## The node and its charge

**Student:** An inhibited NAND string has its channel boosted to a voltage $V(0)$ by the word lines. If the boost is too low, why not raise $V(0)$?

**Lecturer:** Because leakage at the edge of the source select gate sets a ceiling on what is left at the end of the pulse, and $V(0)$ doesn't appear in it. We'll derive that from these premises.

1. The select transistors are off. The channel and the highly doped n-type region beside the source select gate form one floating node at a single potential $V(t)$.
2. Potentials are measured from the p-type body. The body and the source select gate are at 0 V. From $t=0$, the end of the word-line ramp, every electrode potential is constant.
3. The total capacitance $C$ of the node to all electrodes is constant.
4. The current leaving the node is the edge leakage
$$I(V)=I_0\,e^{V/a},\qquad I_0>0,\quad a>0, \tag{1}$$
for $V_L\le V\le V_H$. The start $V(0)$ lies in this range, above $V_L$.

**Student:** Where does the abrupt, highly doped junction enter?

**Lecturer:** In two places. High doping stands behind premise 1: we neglect any voltage drop inside the doped region, so the junction edge sees the full channel potential, and with the gate and body fixed the leakage is a function of $V$ alone. Abruptness will matter when we let the junction capacitance vary with bias.

**Student:** Leakage usually suggests electrons leaving. Wouldn't that raise the potential?

**Lecturer:** Follow one tunnelling event. An electron passes from the valence band to the conduction band at the gate edge and leaves a hole. The field of the reverse-biased junction drives the electron to the n-type side, which belongs to the floating node, and the hole to the body. The node gains charge $-q$, where $q$ is the elementary charge. A positive $I$ therefore means positive charge leaving the node, and its potential falls.

**Student:** Then write the balance. The word lines also hold charge, and I don't see why their voltages should drop out.

**Lecturer:** Let $C_k$ be the capacitance from the node to electrode $k$, which is at $V_k$. Up to a constant fixed charge,
$$Q=\sum_k C_k\,(V-V_k),\qquad C=\sum_k C_k .$$
Each $V_k$ is constant for $t\ge0$, so differentiation leaves $dQ/dt=C\,dV/dt$. Charge conservation gives $dQ/dt=-I(V)$. Hence
$$C\,\frac{dV}{dt}=-I_0\,e^{V/a}. \tag{2}$$
The word-line voltages helped to set $V(0)$, but they don't appear in the later decay.

## Solving for the decay

**Student:** The equation is nonlinear. Are you going to linearise it around $V(0)$?

**Lecturer:** No approximation is needed. Define $u=e^{-V/a}$. The chain rule and equation (2) give
$$\frac{du}{dt}=-\frac{1}{a}\,e^{-V/a}\,\frac{dV}{dt}
=\frac{1}{a}\,e^{-V/a}\,\frac{I_0}{C}\,e^{V/a}
=\frac{I_0}{Ca}.$$
The exponentials cancel, so $u$ grows at a constant rate:
$$e^{-V(t)/a}=e^{-V(0)/a}+\frac{I_0t}{Ca}. \tag{3}$$
Every differentiable solution of (2) obeys this line, so the solution with a given $V(0)$ is unique.

**Student:** I'd like to see the voltage itself.

**Lecturer:** Factor $e^{-V(0)/a}$ out of the right side, take the logarithm and multiply by $-a$:
$$V(t)=V(0)-a\ln\!\left[1+\frac{I(V(0))\,t}{Ca}\right]. \tag{4}$$
Here $I(V(0))=I_0e^{V(0)/a}$ is the leakage at the start. The group
$$\tau=\frac{Ca}{I(V(0))} \tag{5}$$
is a time, since $Ca$ is a charge. With it, $V(t)=V(0)-a\ln(1+t/\tau)$.

**Student:** Why not take the initial current, multiply by the pulse length and divide by $C$?

**Lecturer:** That gives the straight line $V(0)-I(V(0))t/C=V(0)-a\,t/\tau$. Since $\ln(1+x)<x$ for $x>0$, the true voltage lies above the line at every $t>0$. The line keeps the initial current running, while equation (1) reduces the current as the voltage falls. For $t\ll\tau$ the expansion $\ln(1+x)=x-x^2/2+\dots$ recovers the line to first order.

## Why the initial boost drops out

**Student:** Equation (4) still begins with $V(0)$. A higher start should give a higher finish.

**Lecturer:** It does, and we can say by how much. Go back to equation (3). The term $e^{-V(0)/a}$ is positive, so for $t>0$
$$e^{-V(t)/a}>\frac{I_0t}{Ca}.$$
The logarithm is increasing, and multiplication by $-a$ reverses the inequality:
$$V(t)<V_c(t),\qquad V_c(t)=a\ln\!\left[\frac{Ca}{I_0t}\right]. \tag{6}$$
The right side contains no $V(0)$. It is a ceiling for every start within the range of equation (1).

**Student:** A bound can be far from the real value. How close does the voltage come?

**Lecturer:** Subtract (4) from (6). Since $I_0=I(V(0))\,e^{-V(0)/a}$, we have $V_c(t)=V(0)+a\ln(\tau/t)$, and therefore
$$V_c(t)-V(t)=a\ln\!\left(\frac{\tau}{t}\right)+a\ln\!\left(1+\frac{t}{\tau}\right)
=a\ln\!\left(1+\frac{\tau}{t}\right)\le\frac{a\tau}{t}. \tag{7}$$
The gap never exceeds $a\tau/t$. Once $t\gg\tau$, the voltage follows the ceiling:
$$V(t)\simeq a\ln\!\left[\frac{Ca}{I_0t}\right]\qquad(t\gg\tau).$$

**Student:** If I let $t$ go to infinity, that logarithm goes to minus infinity. Does the leakage drive the channel negative?

**Lecturer:** No such conclusion follows, because premise 4 stops at $V_L$. Setting $V=V_L$ in (3) gives the time at which the solution leaves its range:
$$t_L=\frac{Ca}{I_0}\left(e^{-V_L/a}-e^{-V(0)/a}\right),\qquad
\frac{t_L}{\tau}=e^{(V(0)-V_L)/a}-1. \tag{8}$$
"Long times" therefore means $\tau\ll t\le t_L$. That window exists when $V(0)-V_L$ is several times $a$. Inside it the voltage approaches a falling curve, with no constant final value.

**Student:** I still want to know what an extra volt at the start buys me.

**Lecturer:** Differentiate (4) with respect to $V(0)$ at fixed $t$. The first term gives 1. In the second, $t/\tau$ is proportional to $e^{V(0)/a}$, so its derivative is $(t/\tau)/a$. Thus
$$\frac{\partial V(t)}{\partial V(0)}=1-\frac{t/\tau}{1+t/\tau}=\frac{1}{1+t/\tau}. \tag{9}$$
At $t\ll\tau$ almost the whole increment survives. At $t\gg\tau$ the surviving fraction is close to $\tau/t$. And $\tau$ itself falls exponentially as $V(0)$ rises, so successive increments buy less and less.

**Student:** The algebra is fine, but how can a circuit forget where it started?

**Lecturer:** Ask how long the fall takes. From (2), the time to go from $V(0)$ down to $V$ is
$$t=\int_V^{V(0)}\frac{C\,dV'}{I_0e^{V'/a}}
=\frac{Ca}{I(V)}-\frac{Ca}{I(V(0))}. \tag{10}$$
The second term is $\tau$, the entire record of the starting point. Extend equation (1) to arbitrarily high voltage as a mathematical exercise: $\tau$ tends to zero, while the total time stays finite at $Ca/I(V)$. Even a start at infinity would reach $V$ in a finite time. The high part of the fall is so fast that it hardly counts.

**Student:** Then I can read the ceiling without a logarithm?

**Lecturer:** Yes. Equation (6) is equivalent to
$$I(V_c)\,t=Ca. \tag{11}$$
The ceiling is the voltage whose leakage, held constant for the time $t$, would carry away the charge $Ca$.

## Objections to the premises

**Student:** You started the clock after the word-line ramp. The edge leaks during the ramp too.

**Lecturer:** That leakage changes $V(0)$, which is defined as the potential actually present when the ramp ends. Inequality (6) holds for every admissible $V(0)$, so it holds for that one, with $t$ counted from the end of the ramp.

**Student:** And premise 3? The depletion layer of an abrupt junction widens with reverse bias. Its capacitance can't be constant.

**Lecturer:** Then replace $C$ by the differential capacitance $C(V)=dQ/dV>0$, and let $C_M$ be its upper bound over the range. Let us also permit a further current $J\ge0$ leaving the node. The charge balance becomes $C(V)\,dV/dt=-(I_0e^{V/a}+J)$, and the same substitution gives
$$\frac{du}{dt}=\frac{e^{-V/a}\left(I_0e^{V/a}+J\right)}{a\,C(V)}\ge\frac{I_0}{a\,C_M}.$$
Integrate from 0 to $t$, with $V$ still in the range:
$$e^{-V(t)/a}\ge e^{-V(0)/a}+\frac{I_0t}{C_Ma}
\quad\Rightarrow\quad
V(t)<a\ln\!\left[\frac{C_Ma}{I_0t}\right]. \tag{12}$$
The ceiling survives with $C$ replaced by $C_M$. Extra outward leakage cannot lift the voltage above it.

**Student:** What is $C_M$ for our junction?

**Lecturer:** Take uniform doping on each side of the abrupt junction and the depletion approximation. With built-in potential $\phi$, the depletion capacitance varies as $(V+\phi)^{-1/2}$. If $C_g$ is the constant part and $C_{jL}$ the junction part at $V_L$, then
$$C(V)=C_g+C_{jL}\sqrt{\frac{V_L+\phi}{V+\phi}} . \tag{13}$$
This decreases with $V$, so its largest value in the range is at the lower end: $C_M=C_g+C_{jL}$.

**Student:** One more complaint. $I_0$ is the current at $V=0$, outside your range. How can I use it?

**Lecturer:** Treat it as an extrapolated prefactor. Specify the current $I_L$ at $V_L$ instead. Then $I_0=I_Le^{-V_L/a}$, and the ceiling reads
$$V_c(t)=V_L+a\ln\!\left[\frac{Ca}{I_Lt}\right]. \tag{14}$$

**Student:** That form has $a$ twice. Does a steeper leakage curve, with smaller $a$, help because the current shuts off faster as the channel falls?

**Lecturer:** Compare junctions with the same $I_L$ at $V_L$. Differentiating (14) at fixed $C$, $I_L$ and $t$ gives
$$\frac{\partial V_c}{\partial a}=\ln\!\left[\frac{Ca}{I_Lt}\right]+1=\frac{V_c-V_L}{a}+1 .$$
This is positive whenever $V_c\ge V_L$. A smaller $a$ then lowers the ceiling: with the current pinned at $V_L$, a steeper curve means more leakage at every voltage above $V_L$.

**Student:** So what do I change if I need at least $V_r$ at the end of the pulse?

**Lecturer:** Since $V(t)$ decreases, the end of the pulse is the critical moment. For $V_L\le V_r<V(0)$, equation (10) gives the condition
$$t\le\frac{Ca}{I(V_r)}-\frac{Ca}{I(V(0))}. \tag{15}$$
If $t\ge Ca/I(V_r)$, no initial boost can satisfy it. You must then shorten the pulse, reduce the leakage or raise the capacitance. A tenfold reduction of $t$ or of $I_0$ raises the ceiling by $a\ln 10$.

## A source select gate edge in numbers

**Student:** Show me a case where a higher boost is wasted.

**Lecturer:** Take a model string with an abrupt, highly doped junction at the source select gate edge. The assumed parameters are $C=$ 5 fF, $a=$ 0.4 V and $I_L=$ 1 pA at $V_L=$ 6 V. We assume equation (1) from there up to 10 V. The voltage is needed for 10 µs after the ramp.

The product $Ca$ is 2 fC, and equation (14) gives a ceiling of
$V_c=$ 8.119 V at the end of the pulse. Equations (4), (5), (7) and (9) give the rest:

| $V(0)$ (V) | $\tau$ (µs) | $V$ at pulse end (V) | Gap to ceiling (V) | $\partial V(t)/\partial V(0)$ |
|---:|---:|---:|---:|---:|
| 7 | 164 | 6.976 | 1.14 | 0.943 |
| 8 | 13.5 | 7.778 | 0.341 | 0.574 |
| 9 | 1.11 | 8.077 | 0.0420 | 0.0996 |
| 10 | 0.0908 | 8.116 | 0.00362 | 0.00900 |

All four final voltages stay above $V_L$, so the solution remains within its premises.

The channel potential $V(t)$ is plotted here against the time after the ramp for the four starts, together with the ceiling $V_c(t)$, with $C=$ 5 fF, $a=$ 0.4 V and $I_L=$ 1 pA at $V_L=$ 6 V held fixed. Each curve stays near its starting value at first, then bends down towards the common ceiling, and the higher the start, the earlier it bends. At the end of the pulse the curves from 9 V and 10 V have almost merged with the ceiling, while the one from 7 V has hardly fallen.

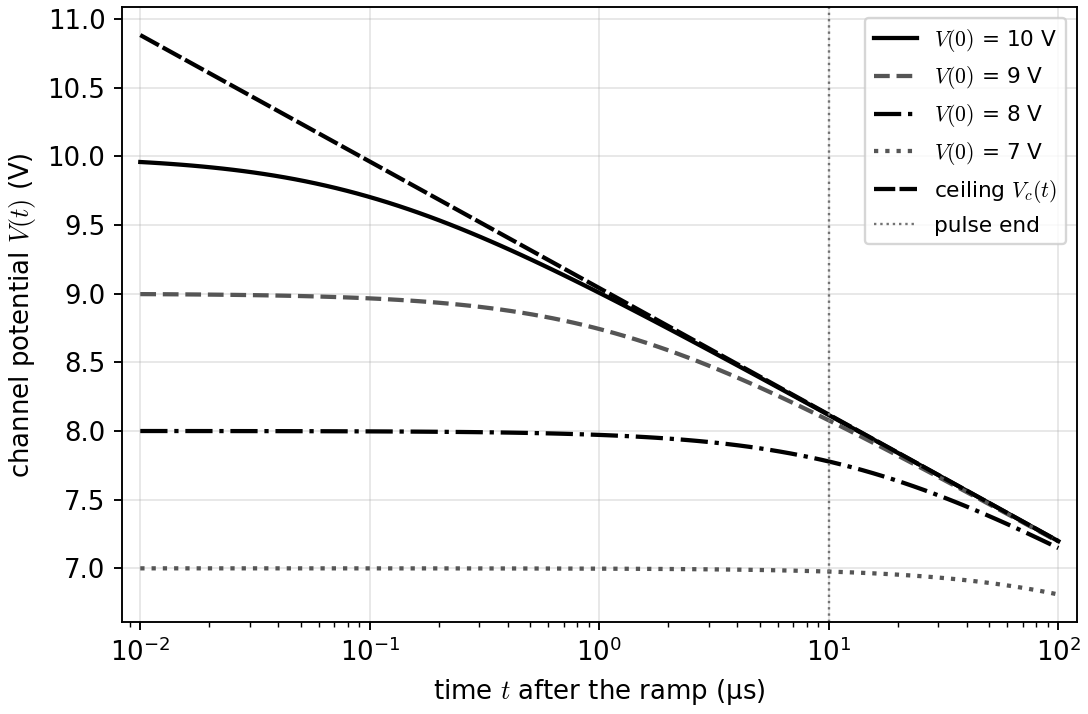

**Student:** What did the last step in boost buy?

**Lecturer:** Raising the start from 9 V to 10 V raises the finish by 38.4 mV. The straight-line estimate for the highest start would give −34.1 V at the end of the pulse, a negative potential that comes from holding the initial current fixed.

**Student:** And with the bias-dependent junction capacitance?

**Lecturer:** Let the same total be $C_M$, with an assumed junction part $C_{jL}=$ 0.5 fF and an assumed built-in potential $\phi=$ 1 V. Starting from 10 V, the channel now reaches 8.116 V after 9.86 µs, before the pulse ends. It finishes below the constant-capacitance result, as inequality (12) requires.

**Student:** Then my remaining levers are time, leakage and capacitance.

**Lecturer:** Yes, and their effect is logarithmic. In this model, a pulse ten times shorter raises the ceiling by 0.921 V. If instead $a$ were an assumed 0.3 V with the same $I_L$, the ceiling for the original pulse would drop to 7.503 V.